# The classical-phonon assumption in Allen's electron–phonon coupling formula

A short pulse heats the electrons of a lead (Pb) contact film on a chip. The electrons then have temperature $T_e$ and the lattice has temperature $T_l$. Allen's formula gives the power density $P$ that flows from electrons to lattice, counted positive for $T_e>T_l$:

$$P=G_0\,(T_e-T_l),\qquad G_0=\pi\hbar k_B N\lambda\langle\omega^2\rangle .$$

Here $N$ is the electronic density of states at the Fermi energy $E_F$, per unit volume and for both spins together. The Eliashberg function $\alpha^2F(\omega)$ is dimensionless, $\omega$ is an angular frequency, and the moments are defined by

$$\lambda\langle\omega^{m}\rangle=2\int_0^\infty \omega^{m-1}\alpha^2F(\omega)\,d\omega .$$

The assumption examined here is that every phonon mode is classical, $\hbar\omega\ll k_BT$, at both temperatures. The text locates this step, derives the first correction, and evaluates it for a two-peak model of the film at room temperature and under cryogenic operation.

## From collisions to the power integral

Four premises come before the assumption:

- The electrons follow a Fermi function $f$ at $T_e$.
- All phonon modes follow the Bose function $n(\omega,T)=1/(e^{\hbar\omega/k_BT}-1)$ at $T_l$.
- Scattering rates follow Fermi's golden rule.
- The density of states and the averaged coupling are constant over the energies within thermal reach of $E_F$.

For a film of volume $V$, one spin direction has $N_s=NV/2$ states per unit energy. With sums over the states $k,k'$ of one spin and over phonon branches $\nu$, the convention for the Eliashberg function is

$$\alpha^2F(\omega)=\frac{1}{N_s}\sum_{kk'\nu}|M_{kk'\nu}|^2\,\delta(\varepsilon_k-E_F)\,\delta(\varepsilon_{k'}-E_F)\,\delta(\hbar\omega-\hbar\omega_\nu).$$

Consider an electron that drops from $\varepsilon+\hbar\omega$ to $\varepsilon$ and emits a phonon, together with the reverse absorption. The net rate contains the factor

$$f(\varepsilon+\hbar\omega)[1-f(\varepsilon)]\,(n_l+1)-f(\varepsilon)[1-f(\varepsilon+\hbar\omega)]\,n_l ,$$

where $n_l=n(\omega,T_l)$. Write $n_e=n(\omega,T_e)$. The Fermi function obeys

$$f(\varepsilon+\hbar\omega)[1-f(\varepsilon)]=[f(\varepsilon)-f(\varepsilon+\hbar\omega)]\,n_e ,$$

and the reverse product has $n_e+1$ in place of $n_e$. The rate factor therefore becomes

$$[f(\varepsilon)-f(\varepsilon+\hbar\omega)]\,(n_e-n_l).$$

Integration over $\varepsilon$ turns the first bracket into $\hbar\omega$. Each event transfers another factor $\hbar\omega$ of energy. With the golden-rule prefactor $2\pi/\hbar$ and a factor 2 for spin,

$$P=2\pi N\int_0^\infty \alpha^2F(\omega)\,(\hbar\omega)^2\,[n(\omega,T_e)-n(\omega,T_l)]\,d\omega .$$

This integral holds for any ratio of $\hbar\omega$ to $k_BT$, within the four premises.

## Where the assumption enters

The classical step replaces $n(\omega,T)$ by $k_BT/\hbar\omega$. One factor $\hbar\omega$ then cancels, and the bracket becomes proportional to $T_e-T_l$:

$$P\to 2\pi N\,k_B(T_e-T_l)\int_0^\infty\hbar\omega\,\alpha^2F\,d\omega=\pi\hbar k_BN\lambda\langle\omega^2\rangle(T_e-T_l).$$

To see what has been dropped, set $x=\hbar\omega/k_BT$ and expand:

$$\frac{x}{e^x-1}=1-\frac{x}{2}+\frac{x^2}{12}-\frac{x^4}{720}+\dots$$

The series converges for $x<2\pi$, because the nearest poles of the left side lie at $x=\pm2\pi i$. Multiplication by $k_BT$ gives the energy $\hbar\omega\,n$ of one mode, without its zero-point part:

$$\hbar\omega\,n(\omega,T)=k_BT-\frac{\hbar\omega}{2}+\frac{(\hbar\omega)^2}{12k_BT}-\frac{(\hbar\omega)^4}{720(k_BT)^3}+\dots$$

The second term does not depend on temperature, so it cancels between $T_e$ and $T_l$. The classical form thus has an error of first order in $x$ for the occupation, but of second order for the heat flow.

## The first correction

The third term contributes

$$\frac{(\hbar\omega)^2}{12k_B}\left(\frac1{T_e}-\frac1{T_l}\right)=-k_B(T_e-T_l)\,\frac{(\hbar\omega)^2}{12k_B^2T_eT_l}.$$

Insert this into the power integral. The extra $\omega^2$ raises the moment from $\langle\omega^2\rangle$ to $\langle\omega^4\rangle$, which gives

$$P=G_0(T_e-T_l)\,[1-\delta+\dots],\qquad \delta=\frac{\Theta_*^2}{12\,T_eT_l},\qquad \Theta_*=\frac{\hbar}{k_B}\sqrt{\frac{\langle\omega^4\rangle}{\langle\omega^2\rangle}} .$$

Three consequences follow:

1. The correction lowers the heat flow.
2. It depends on the product $T_eT_l$. At a fixed lattice temperature, hotter electrons make the relative correction smaller.
3. A common scale factor in $\alpha^2F$ cancels in $\Theta_*$. The shape of the spectrum matters, while the overall coupling strength does not.

For a small temperature difference around $T$, the conductance per volume is $G(T)=G_0[1-\Theta_*^2/(12T^2)+\dots]$.

The fourth term of the expansion supplies the next contribution inside the bracket, $+\eta$, with

$$\eta=\frac{\hbar^4\langle\omega^6\rangle}{k_B^4\langle\omega^2\rangle}\,\frac{T_e^2+T_eT_l+T_l^2}{720\,T_e^3T_l^3}.$$

The direction of the whole effect can be found without a series. The temperature derivative of the mode energy is

$$\frac{\partial(\hbar\omega\,n)}{\partial T}=k_B\left[\frac{x/2}{\sinh(x/2)}\right]^2 .$$

Since $\sinh z>z$ for $z>0$, this derivative is smaller than $k_B$. Integration from $T_l$ to $T_e$ shows that Allen's high-temperature formula is an upper bound on $P$ for $T_e>T_l$, given the same $N$ and $\alpha^2F$.

## A two-peak model of the Pb film

The frequency scale comes from the Debye temperature of Pb, $\Theta_D=$ 105 K, a compiled value listed by Wikipedia with no measuring temperature stated. Let $u=\hbar\omega/(k_B\Theta_D)$. The model spectrum consists of two inverted parabolas,

$$\alpha^2F=h_j\left[1-\left(\frac{u-u_j}{w_j}\right)^2\right]\quad\text{for } |u-u_j|<w_j,\qquad j=1,2,$$

and is zero elsewhere. All its shape parameters are assumed:

| Peak | Centre $u_j$ | Half-width $w_j$ | Height $h_j$ | Centre energy (meV) |
|---|---:|---:|---:|---:|
| lower | 0.5 | 0.25 | 1 | 4.52 |
| upper | 1 | 0.1 | 1 | 9.05 |

Each peak has the area $A_j=4h_jw_j/3$. Direct integration gives

$$\int u\,\alpha^2F\,du=\sum_jA_ju_j,\qquad \int u^3\alpha^2F\,du=\sum_jA_j\left(u_j^3+\tfrac35u_jw_j^2\right).$$

The ratio of the second integral to the first is 0.607. Its square root times $\Theta_D$ is the temperature that controls the correction, $\Theta_*=$ 81.8 K.

For the absolute scale, take an assumed density of states $N=$ 2 × 10²⁸ per eV and m³. The model then has $G_0=$ 6.47 × 10¹⁶ W/(m³ K). This value depends on $N$, but $\delta$ does not.

## How large the correction is

The table lists $\delta$, the next term $\eta$, and the reduction of $P/(T_e-T_l)$ below $G_0$ from the full power integral. Rows with equal temperatures refer to the limit of a small difference.

| $T_l$ (K) | $T_e$ (K) | $\delta$ (%) | $\eta$ (%) | Full reduction (%) |
|---:|---:|---:|---:|---:|
| 300 | 300 | 0.619 | 0.00317 | 0.616 |
| 300 | 1000 | 0.186 | 4.40 × 10⁻⁴ | 0.185 |
| 77 | 77 | 9.40 | 0.730 | 8.72 |
| 77 | 300 | 2.41 | 0.0825 | 2.33 |

With the lattice at 300 K, the model's correction stays below one percent. With lattice and electrons both near 77 K, it exceeds five percent. Heating the electrons to 300 K while the lattice stays cold reduces $\delta$ by the factor $T_m/T_c$, where $T_m=$ 300 K and $T_c=$ 77 K.

The cancellation of the first-order term can be seen at the centre of the upper peak. At 300 K the classical occupation exceeds the Bose occupation by 16.5 % of the classical value. For a small temperature difference, the heat flow carried at that frequency is overestimated by 1.01 % of its classical value. An accuracy test on the occupation alone would therefore reject the formula too early.

For a tolerance $p$ on the heat flow, the first correction gives the working rule

$$\sqrt{T_eT_l}\ge\frac{\Theta_*}{\sqrt{12p}} .$$

With $p=$ 5 %, the geometric mean of the two temperatures must be at least 106 K in this model.

The working rule keeps only the first correction $\delta$ in place of the full power integral; the plot compares the two reductions for a small temperature difference around $T$, with the model's peak shapes and $\Theta_D=$ 105 K held fixed. The first correction overstates the reduction at low temperature, and the two curves merge as $T$ rises. At the tolerance of 5 % the full curve already lies slightly below the limit where the rule is just met, so the rule errs on the safe side.

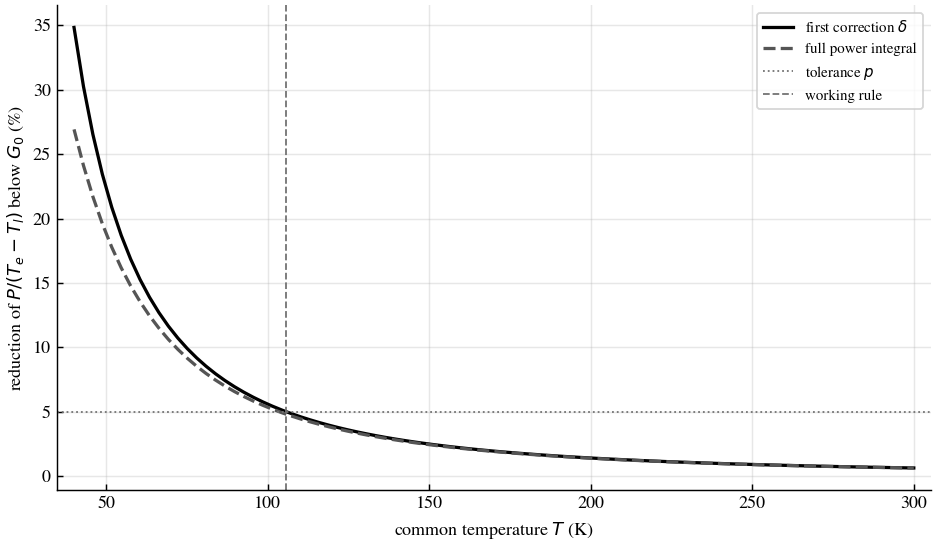

## Effect on the cooling time

Suppose that the lattice is held at $T_l$ and that the electrons lose heat by no other path. For a constant density of states and $k_BT_e\ll E_F$, their heat capacity per volume is $C_e=\pi^2k_B^2NT_e/3$. The balance $C_e\,dT_e/dt=-P$ becomes

$$\frac{dT_e}{dt}=-\Gamma\,\frac{T_e-T_l}{T_e}\,(1-\delta),\qquad \Gamma=\frac{3\hbar\lambda\langle\omega^2\rangle}{\pi k_B}.$$

The density of states has cancelled. Let the electrons cool from $T_1$ to $T_2$, with $T_1>T_2>T_l$. Without the correction, the time is

$$t_0=\frac1\Gamma\left[T_1-T_2+T_l\ln\frac{T_1-T_l}{T_2-T_l}\right].$$

To first order, $1/(1-\delta)=1+\delta$. The factor $T_e$ in the integrand cancels the $T_e$ in $\delta$, and the added time is

$$\Delta t=\frac{\Theta_*^2}{12\,\Gamma\,T_l}\,\ln\frac{T_1-T_l}{T_2-T_l}.$$

For cooling from 300 K to 87 K over a lattice at 77 K, the model gives $t_0=$ 0.547 ps and $\Delta t=$ 0.0272 ps. The correction lengthens the cooling time by 4.97 %. Integration with the full Bose functions gives a total of 0.574 ps, compared with 0.574 ps from the corrected formula.